# Minimum total pressure over a compound MX that vaporises to M and X₂

## 1. Premises and conventions

The solid is MX, and it vaporises by

$$\mathrm{MX(s)} \rightleftharpoons \mathrm{M(g)} + \tfrac12\,\mathrm{X_2(g)} .$$

Premises:

1. MX is a line compound: its atom ratio M:X is 1:1 in every state considered.
2. The vapour is an ideal mixture of M and X₂. No other gas is present.
3. The chemical potential of the solid depends on temperature alone; its change with pressure is dropped.
4. MX is present at equilibrium and is the sole condensed phase.
5. Temperature $T$ is uniform and fixed, except in section 7.

Notation:

- $p_M$ and $p_2$ are the partial pressures of M and X₂; $P = p_M + p_2$ is the total pressure.
- $p^\circ$ is the standard pressure.
- $r$ is the atom ratio M:X in the vapour. Each X₂ molecule carries two X atoms, so

$$r = \frac{p_M}{2p_2}. \tag{1}$$

"Vapour with the composition of the solid" means $r = 1$, that is $p_M = 2p_2$. It does not mean equal partial pressures.

## 2. The equilibrium condition

Take a closed ampoule of fixed total volume at temperature $T$. At equilibrium its Helmholtz energy $A$ is stationary. Let an amount $d\xi$ of MX pass into the vapour:

$$dn_{MX} = -d\xi,\qquad dn_M = d\xi,\qquad dn_{X_2} = \tfrac12 d\xi .$$

Pressure is the same in both phases and the total volume is fixed, so the volume terms cancel:

$$dA = \left(\mu_M + \tfrac12\mu_{X_2} - \mu_{MX}\right)d\xi = 0 .$$

For the ideal gases, $\mu_i = \mu_i^\circ(T) + RT\ln(p_i/p^\circ)$. Define

$$\Delta G^\circ = \mu_M^\circ + \tfrac12\mu_{X_2}^\circ - \mu_{MX}.$$

By premise 3 this depends on $T$ alone. Inserting the potentials gives

$$\frac{p_M}{p^\circ}\left(\frac{p_2}{p^\circ}\right)^{1/2} = K^\circ = e^{-\Delta G^\circ/RT}.$$

With $K = K^\circ (p^\circ)^{3/2}$, this reads

$$p_M\,p_2^{1/2} = K . \tag{2}$$

$K$ has the dimension pressure to the power 3/2. At fixed $T$, equation (2) leaves one free variable. The equilibrium states form a one-parameter family, and $P$ is to be minimised over that family.

## 3. The stationary point

Eliminate $p_M$ with (2):

$$P(p_2) = K p_2^{-1/2} + p_2 .$$

Differentiate at constant $T$, hence at constant $K$:

$$\frac{dP}{dp_2} = 1 - \tfrac12 K p_2^{-3/2}.$$

The derivative vanishes at one positive pressure, called $p_*$:

$$p_2 = p_* = \left(\frac K2\right)^{2/3}. \tag{3}$$

From (3), $K = 2p_*^{3/2}$. Equation (2) then gives

$$p_M = \frac{2p_*^{3/2}}{p_*^{1/2}} = 2p_* .$$

So $p_M = 2p_2$ at the stationary point, and by (1) $r = 1$. The total pressure there is

$$\boxed{P_{\min} = 3p_* = 3\left(\frac K2\right)^{2/3}} \tag{4}$$

The mole fractions in the vapour are 2/3 for M and 1/3 for X₂. The next section proves that the point is the global minimum.

## 4. Proof that it is the global minimum

Describe every state of the family by the scaled pressure $w = p_M/(2p_*)$, with $w > 0$. Equation (2) and $K = 2p_*^{3/2}$ give

$$p_M = 2p_*\,w,\qquad p_2 = \frac{K^2}{p_M^2} = \frac{4p_*^3}{4p_*^2w^2} = \frac{p_*}{w^2}. \tag{5}$$

Hence

$$\frac{P}{P_{\min}} = \frac13\left(2w + \frac1{w^2}\right).$$

Subtract 1 and factorise. Since $2w^3 - 3w^2 + 1 = (w-1)^2(2w+1)$,

$$\frac{P}{P_{\min}} - 1 = \frac{(w-1)^2(2w+1)}{3w^2} \ge 0 . \tag{6}$$

Equality holds if and only if $w = 1$. The minimum is therefore global and unique.

Equations (1) and (5) also give $r = w^3$. The total pressure is thus fixed by $K$ and the vapour composition:

$$P = P_{\min}\,\frac{2r^{1/3} + r^{-2/3}}{3}.$$

Check with equal partial pressures: $r = 1/2$ gives $P/P_{\min} = 2^{5/3}/3$, or 1.058. This is above 1, as (6) requires.

At which vapour composition is the total pressure least, and how do the two partial pressures share it? The plot shows $P$, $p_M$ and $p_2$, each divided by $P_{\min}$, against the atom ratio $r$ at fixed $T$, hence at fixed $K$. The total is lowest at $r = 1$, where $p_M$ is twice $p_2$, and not at $r = 1/2$, where the curves of the partial pressures cross.

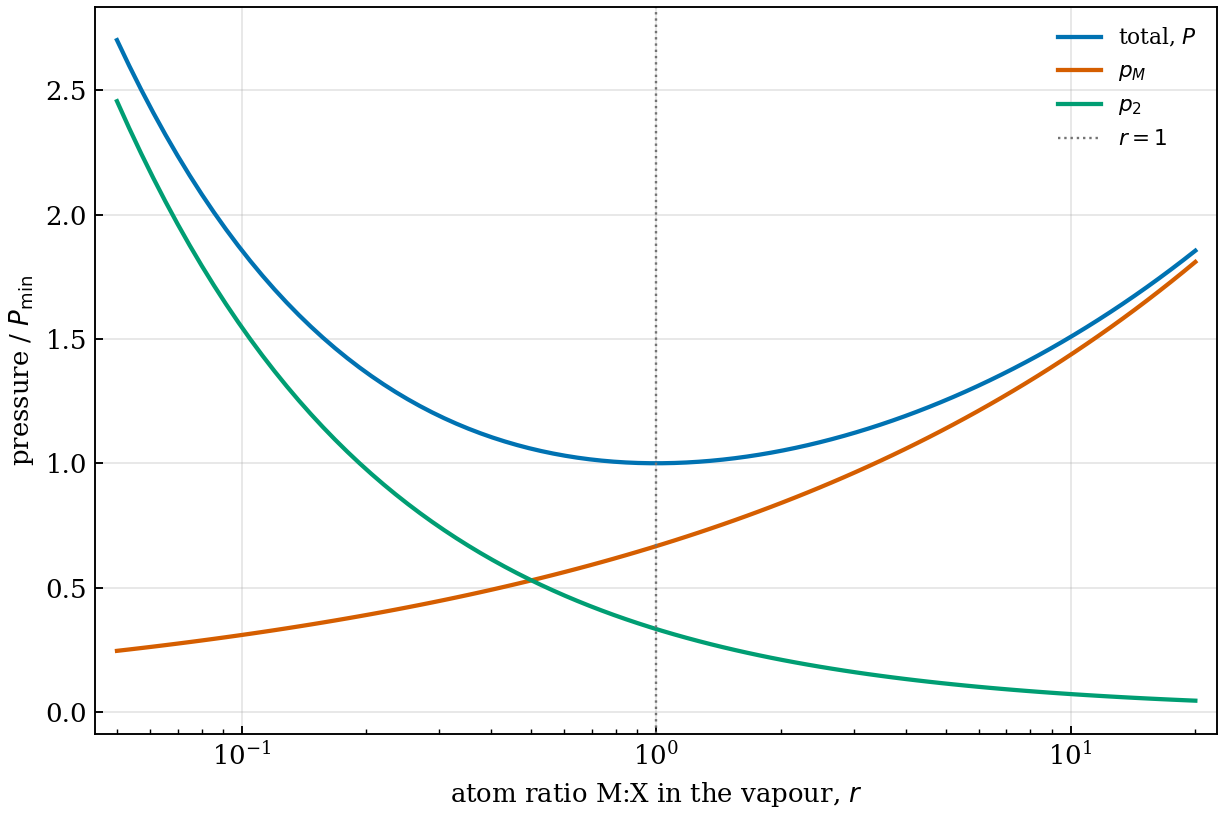

## 5. Why the extremum has the composition of the solid

The coincidence of the two conditions follows without solving for the pressures. Write the change of total pressure as

$$dP = p_M\,d\ln p_M + p_2\,d\ln p_2 .$$

The logarithm of (2) at fixed $T$ gives $d\ln p_2 = -2\,d\ln p_M$. Therefore

$$dP = (p_M - 2p_2)\,d\ln p_M . \tag{7}$$

For vapour volume $V$, the ideal gas law gives

$$p_M - 2p_2 = \frac{RT}{V}\left(n_M^{g} - n_X^{g}\right),$$

where $n_M^{g}$ and $n_X^{g}$ are the amounts of M and X atoms in the vapour. The bracket in (7) is thus the excess of M atoms over X atoms, up to a positive factor:

- Vapour rich in M: raising $p_M$ raises $P$.
- Vapour rich in X: raising $p_M$ lowers $P$, because $p_2$ falls by more than $p_M$ rises.
- Vapour with $r = 1$: $P$ is stationary.

**Restricted range.** Suppose that premise 4 holds only for $w$ in a closed interval. By (7), $P$ falls with $w$ below $w = 1$ and rises above it. If the interval contains $w = 1$, the least pressure is (4). Otherwise it lies at the end of the interval nearer to $w = 1$.

## 6. Which state a sealed ampoule takes

A sealed ampoule does not search the family for the lowest pressure. Its atom balance selects one state.

Let the ampoule hold total amounts $n_M$ and $n_X$ of the two kinds of atom, and let

$$\delta = n_M - n_X .$$

The solid contains equal amounts of both, so the whole excess $\delta$ is in the vapour. With $V$ the vapour volume at equilibrium,

$$p_M - 2p_2 = \frac{\delta RT}{V}. \tag{8}$$

Divide by $p_*$ and insert (5):

$$2\left(w - \frac1{w^2}\right) = \varepsilon,\qquad \varepsilon = \frac{\delta RT}{Vp_*}. \tag{9}$$

The left side has derivative $2(1 + 2/w^3) > 0$. It runs from $-\infty$ to $+\infty$ as $w$ runs from 0 to $\infty$. Each $\varepsilon$ therefore gives one $w$, the positive root of

$$w^3 - \frac{\varepsilon}{2}w^2 - 1 = 0 .$$

**Stoichiometric charge.** For $\delta = 0$, the root is $w = 1$. The vapour has the composition of the solid, and the pressure is $P_{\min}$.

**Excess of either element.** For $\delta \ne 0$, $w \ne 1$, and (6) gives $P > P_{\min}$.

**Small excess.** Put $w = 1 + h$. Equation (9) gives $\varepsilon = 6h + O(h^2)$, and (6) gives $P/P_{\min} - 1 = h^2 + O(h^3)$. Hence

$$\frac{P}{P_{\min}} = 1 + \frac{\varepsilon^2}{36} + O(\varepsilon^3). \tag{10}$$

The total pressure has no term of first order in the excess. The partial pressures do: by (5), $p_M = 2p_*(1 + \varepsilon/6 + \dots)$ and $p_2 = p_*(1 - \varepsilon/3 + \dots)$. The first-order changes are $+\varepsilon p_*/3$ and $-\varepsilon p_*/3$, which cancel in the sum.

**Solid must remain.** At $\delta = 0$ the amount of MX in the vapour is

$$n_{vap} = \frac{2p_*V}{RT}. \tag{11}$$

The charge must exceed this amount. Now add an excess of one element to the same charge, at the same $V$. The vapour content of the other element, in atoms, becomes $n_{vap}/w^2$ for $w > 1$ and $n_{vap}\,w$ for $w < 1$. Both are below $n_{vap}$. A charge that leaves solid at $\delta = 0$ therefore also leaves solid with the excess.

## 7. Temperature dependence of the minimum

Equation (4) with $K = K^\circ(p^\circ)^{3/2}$ becomes

$$P_{\min} = 3p^\circ\left(\frac{K^\circ}{2}\right)^{2/3},\qquad \ln\frac{P_{\min}}{p^\circ} = \ln 3 - \tfrac23\ln 2 - \frac{2\Delta G^\circ}{3RT}.$$

The Gibbs–Helmholtz relation, $d(\Delta G^\circ/T)/d(1/T) = \Delta H^\circ$, gives

$$\frac{d\ln P_{\min}}{d(1/T)} = -\frac{2\Delta H^\circ}{3R}. \tag{12}$$

$\Delta H^\circ$ refers to one mole of MX, which yields 3/2 moles of gas. The slope therefore contains the enthalpy per mole of gas formed, $\tfrac23\Delta H^\circ$.

## 8. Illustration: a model of cadmium telluride in a sealed ampoule

Set M = Cd and X = Te. The vapour is assumed to consist of Cd and Te₂, and premises 1 to 4 are assumed to hold. The reaction data are assumed, so the results below belong to the model and not to the material.

**Data**

- Temperature: 1100 K. Standard pressure: 10⁵ Pa.
- Assumed reaction enthalpy: $\Delta H^\circ$ = 290 kJ/mol.
- Assumed reaction entropy: $\Delta S^\circ$ = 200 J/(mol K).
- Vapour volume at equilibrium: 20 cm³.
- Charge: 1 g of CdTe, with atomic masses 112.41 amu for Cd and 127.60 amu for Te.

**Equilibrium constant.** $\Delta G^\circ = \Delta H^\circ - T\Delta S^\circ$ = 70 kJ/mol, so $K^\circ = e^{-\Delta G^\circ/RT}$ = 4.74 × 10⁻⁴.

**Stoichiometric charge.** Equation (3) gives $p_* = p^\circ(K^\circ/2)^{2/3}$ = 383 Pa. Then:

- $p_{Cd} = 2p_*$ = 766 Pa
- $p_{Te_2} = p_*$ = 383 Pa
- $P_{\min} = 3p_*$ = 1150 Pa

**Solid remains.** By (11), the vapour holds 1.68 × 10⁻⁶ mol of CdTe, a mass of 4.02 × 10⁻⁴ g. This is less than the charge, so solid is present.

**Excess of one element.** Compare two further ampoules with the same CdTe charge and vapour volume. One has an added excess of 5 × 10⁻⁶ mol of Cd atoms, the other the same amount of Te atoms. Equation (9) gives $\varepsilon$ = ±5.97, with the plus sign for Cd. Its roots and equations (5) give:

| Charge | $w$ | $p_{Cd}$ / Pa | $p_{Te_2}$ / Pa | $P$ / Pa | Cd:Te in vapour |
|---|---|---|---|---|---|
| Te excess | 0.533 | 409 | 1350 | 1760 | 0.152 |
| stoichiometric | 1 | 766 | 383 | 1150 | 1 |
| Cd excess | 3.09 | 2370 | 40.2 | 2410 | 29.5 |

The stoichiometric ampoule has the lowest total pressure of the three. The Te excess multiplies that pressure by 1.53, and the Cd excess by 2.09.